\section{Fluorine-pressure exponent of parabolic fluoride growth}

A compact NiF$_2$ scale of thickness $X$ separates nickel at $x=0$ from F$_2$ gas at $x=X$. The F$_2$ pressure $p$ is written as the activity $a=p/p^\circ$ with $p^\circ=1$ bar, and the gas is ideal. At the gas side $a=a_{\rm out}$. At the metal side $a=a_{\rm in}$ is the activity at which Ni and NiF$_2$ coexist. Superscripts $\bullet$ and $\prime$ denote effective charges $+1$ and $-1$ relative to the perfect crystal, and concentrations are numbers per volume.

The premises are as follows. Defects and electronic carriers are dilute and non-degenerate, with constant diffusivities. The scale is locally neutral and carries no net current. Both interfaces are in local equilibrium. Fluorine is the mobile component, its flux is uniform across the scale, and the defect content of the scale is left out of the fluorine balance. Two mechanisms are compared: fluorine interstitials balanced by holes (index i), and fluorine vacancies balanced by electrons (index v).

\subsection*{Problem 1: Defect concentrations}

Find how the concentration of the ionic defect depends on $a$ in each mechanism.

\textbf{Solution.} An interstitial forms by
\begin{equation}
\tfrac12\,\mathrm{F_2(g)} \rightleftharpoons \mathrm{F_i'} + \mathrm{h^\bullet},
\qquad [\mathrm{F_i'}][\mathrm{h^\bullet}] = K_{\rm i}\,a^{1/2}.
\end{equation}
Neutrality sets $[\mathrm{F_i'}]=[\mathrm{h^\bullet}]=c_{\rm i}$, so that $c_{\rm i}^2=K_{\rm i}a^{1/2}$. A vacancy forms by
\begin{equation}
\mathrm{F_F^\times} \rightleftharpoons \tfrac12\,\mathrm{F_2(g)} + \mathrm{V_F^\bullet} + \mathrm{e'},
\qquad [\mathrm{V_F^\bullet}][\mathrm{e'}]\,a^{1/2} = K_{\rm v}.
\end{equation}
Here neutrality sets $[\mathrm{V_F^\bullet}]=[\mathrm{e'}]=c_{\rm v}$. The two results are
\begin{equation}
c_{\rm i}=K_{\rm i}^{1/2}a^{1/4},\qquad
c_{\rm v}=K_{\rm v}^{1/2}a^{-1/4}.
\label{eq:conc}
\end{equation}
The square root from the dissociation of F$_2$ is halved once more because each ionic defect is accompanied by one electronic carrier.

\subsection*{Problem 2: Coupled transport}

An ionic defect of charge number $z=\pm1$ and diffusivity $D_{\rm d}$ moves together with an electronic carrier of charge number $-z$ and diffusivity $D_{\rm e}$. Both have concentration $c(x)$. Find the defect flux without assuming that either carrier is the faster one.

\textbf{Solution.} Let $\psi=e\phi/k_{\rm B}T$, where $\phi$ is the electric potential and $e>0$ is the elementary charge. With the Nernst--Einstein relation the fluxes along $+x$ are
\begin{equation}
J_{\rm d}=-D_{\rm d}\left(\frac{dc}{dx}+zc\frac{d\psi}{dx}\right),\qquad
J_{\rm e}=-D_{\rm e}\left(\frac{dc}{dx}-zc\frac{d\psi}{dx}\right).
\end{equation}
Zero current requires $zJ_{\rm d}-zJ_{\rm e}=0$, hence $J_{\rm d}=J_{\rm e}=J$. Dividing each equation by its diffusivity and adding the two removes the field:
\begin{equation}
J\left(\frac1{D_{\rm d}}+\frac1{D_{\rm e}}\right)=-2\frac{dc}{dx}.
\end{equation}
Therefore
\begin{equation}
J=-\tilde D\,\frac{dc}{dx},\qquad
\tilde D=\frac{2D_{\rm d}D_{\rm e}}{D_{\rm d}+D_{\rm e}}.
\label{eq:ambi}
\end{equation}
The coefficient $\tilde D$ does not depend on $a$, so the pressure dependence of the flux comes from the boundary values of $c$.

\subsection*{Problem 3: The parabolic constant}

Let $\Omega$ be the volume of one NiF$_2$ formula unit, and define the parabolic constant $k$ by $X\,dX/dt=k$. Derive $k$ for both mechanisms.

\textbf{Solution.} A uniform flux in Eq.~\eqref{eq:ambi} makes $c(x)$ linear. Interstitials carry fluorine inward, along $-x$. The net vacancy flux is outward, and it amounts to an equal flux of fluorine inward. The inward fluorine fluxes are thus
\begin{equation}
j_{\rm i}=\tilde D_{\rm i}\,\frac{c_{\rm i}(a_{\rm out})-c_{\rm i}(a_{\rm in})}{X},\qquad
j_{\rm v}=\tilde D_{\rm v}\,\frac{c_{\rm v}(a_{\rm in})-c_{\rm v}(a_{\rm out})}{X}.
\end{equation}
Each formula unit takes up two fluorine atoms, so $dX/dt=\Omega j/2$. Inserting Eq.~\eqref{eq:conc} gives
\begin{align}
k_{\rm i}&=\tfrac12\,\Omega\tilde D_{\rm i}K_{\rm i}^{1/2}
\left(a_{\rm out}^{1/4}-a_{\rm in}^{1/4}\right),\label{eq:ki}\\
k_{\rm v}&=\tfrac12\,\Omega\tilde D_{\rm v}K_{\rm v}^{1/2}
\left(a_{\rm in}^{-1/4}-a_{\rm out}^{-1/4}\right).\label{eq:kv}
\end{align}
For a surface that is bare at $t=0$, integration of $X\,dX=k\,dt$ gives $X^2=2kt$.

The same constants follow from an integral over the fluorine activity. Equation~\eqref{eq:conc} implies $dc_{\rm i}=\tfrac14c_{\rm i}\,d\ln a$ and $dc_{\rm v}=-\tfrac14c_{\rm v}\,d\ln a$, so both mechanisms obey
\begin{equation}
k=\frac{\Omega\tilde D}{8}\int_{a_{\rm in}}^{a_{\rm out}}c(a)\,d\ln a .
\label{eq:wagner}
\end{equation}
This is the Wagner form. The integrand grows towards the gas side for interstitials and towards the metal side for vacancies.

\subsection*{Problem 4: The local pressure exponent}

At fixed temperature, find $n=\partial\ln k/\partial\ln a_{\rm out}$ for both mechanisms.

\textbf{Solution.} Define $\rho=(a_{\rm in}/a_{\rm out})^{1/4}$, which lies between 0 and 1 for a growing scale. Differentiating Eqs.~\eqref{eq:ki} and \eqref{eq:kv} at constant $a_{\rm in}$ gives
\begin{equation}
n_{\rm i}=\frac{1}{4(1-\rho)},\qquad
n_{\rm v}=\frac{\rho}{4(1-\rho)},\qquad
n_{\rm i}-n_{\rm v}=\frac14 .
\label{eq:n}
\end{equation}
As $\rho\to0$, the exponents tend to $1/4$ and $0$. The vacancy constant then approaches a ceiling set by the metal side,
\begin{equation}
k_{\rm v}=\tfrac12\,\Omega\tilde D_{\rm v}K_{\rm v}^{1/2}a_{\rm in}^{-1/4}(1-\rho),
\end{equation}
and $\rho$ is the fraction by which $k_{\rm v}$ falls short of it.

The ratio $a_{\rm out}/a_{\rm in}$ is the variable against which both local exponents are plotted, with temperature and $a_{\rm in}$ held fixed. Both exponents fall as the ratio grows, $n_{\rm i}$ towards 1/4 and $n_{\rm v}$ towards 0. Close to coexistence both lie well above these limits.

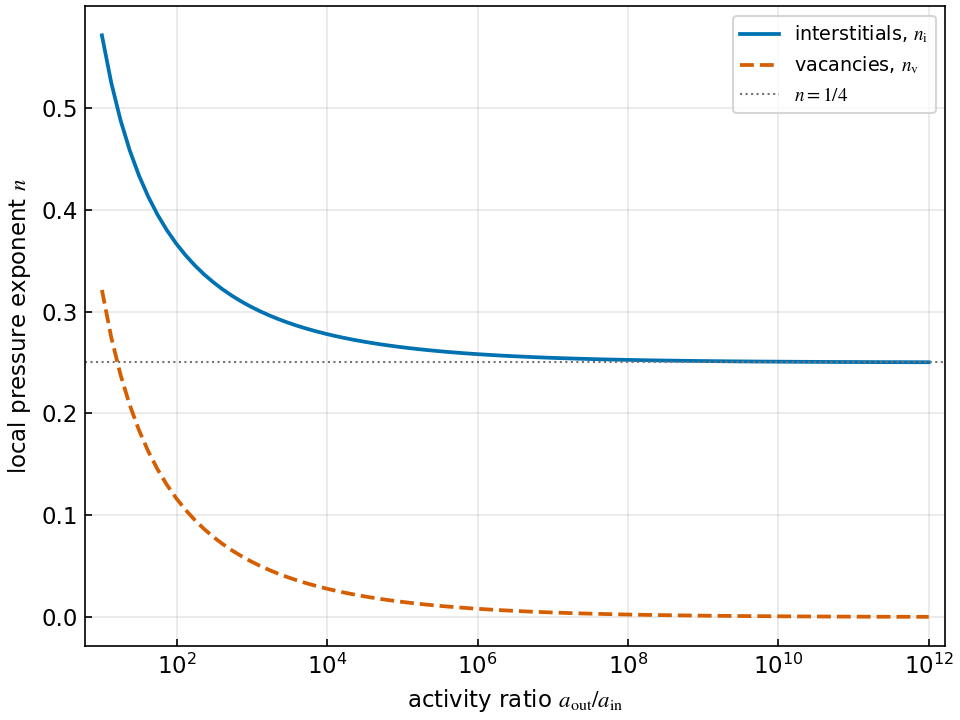

\subsection*{Problem 5: NiF$_2$ on nickel}

A model NiF$_2$ scale grows on nickel at 500 $^\circ$C. The F$_2$ pressure is 10 mbar in one run and 1 bar in another. Both runs start from bare metal and last equally long. The standard Gibbs energy of formation of the model fluoride is $-g$ per formula unit, with an assumed $g$ of 5.6 eV. The first run leaves an assumed thickness $X_1$ of 100 nm. Find the change of $k$ and the thickness after the second run for each mechanism.

\textbf{Solution.} For $\mathrm{Ni}+\mathrm{F_2}\rightleftharpoons\mathrm{NiF_2}$ with both solids at unit activity, equilibrium at the metal side requires
\begin{equation}
a_{\rm in}=\exp\left(-\frac{g}{k_{\rm B}T}\right).
\end{equation}
At $T$ = 773.15 K this gives an inner pressure of 3.1 × 10⁻³⁷ bar. At the lower outer pressure, $\rho$ is 2.4 × 10⁻⁹.

Let $a_1$ and $a_2$ be the outer activities in the two runs. The temperature is the same, so $K$, $\tilde D$ and $\Omega$ cancel from the ratios:
\begin{equation}
\frac{k_{\rm i}(a_2)}{k_{\rm i}(a_1)}=
\frac{a_2^{1/4}-a_{\rm in}^{1/4}}{a_1^{1/4}-a_{\rm in}^{1/4}},\qquad
\frac{k_{\rm v}(a_2)}{k_{\rm v}(a_1)}-1=
\frac{a_1^{-1/4}-a_2^{-1/4}}{a_{\rm in}^{-1/4}-a_1^{-1/4}} .
\end{equation}
The interstitial constant rises by a factor of 3.16. The vacancy constant rises by a fraction of 1.6 × 10⁻⁹.

At equal times $X^2=2kt$ gives
\begin{equation}
X_2=X_1\sqrt{\frac{k(a_2)}{k(a_1)}} .
\end{equation}
The second run therefore leaves 178 nm with interstitials and 100 nm with vacancies. The mean exponent over the pressure interval follows from the two thicknesses:
\begin{equation}
\bar n=\frac{\ln[k(a_2)/k(a_1)]}{\ln(a_2/a_1)}
=\frac{2\ln(X_2/X_1)}{\ln(a_2/a_1)} .
\end{equation}
It is 0.250 for interstitials and 3.5 × 10⁻¹⁰ for vacancies. Within this model, the growth constant follows the fourth root of the outer F$_2$ pressure when interstitials and holes carry the fluorine. When vacancies and electrons carry it, the metal side fixes the growth constant, and the change of outer pressure leaves the thickness the same to within one part in a million.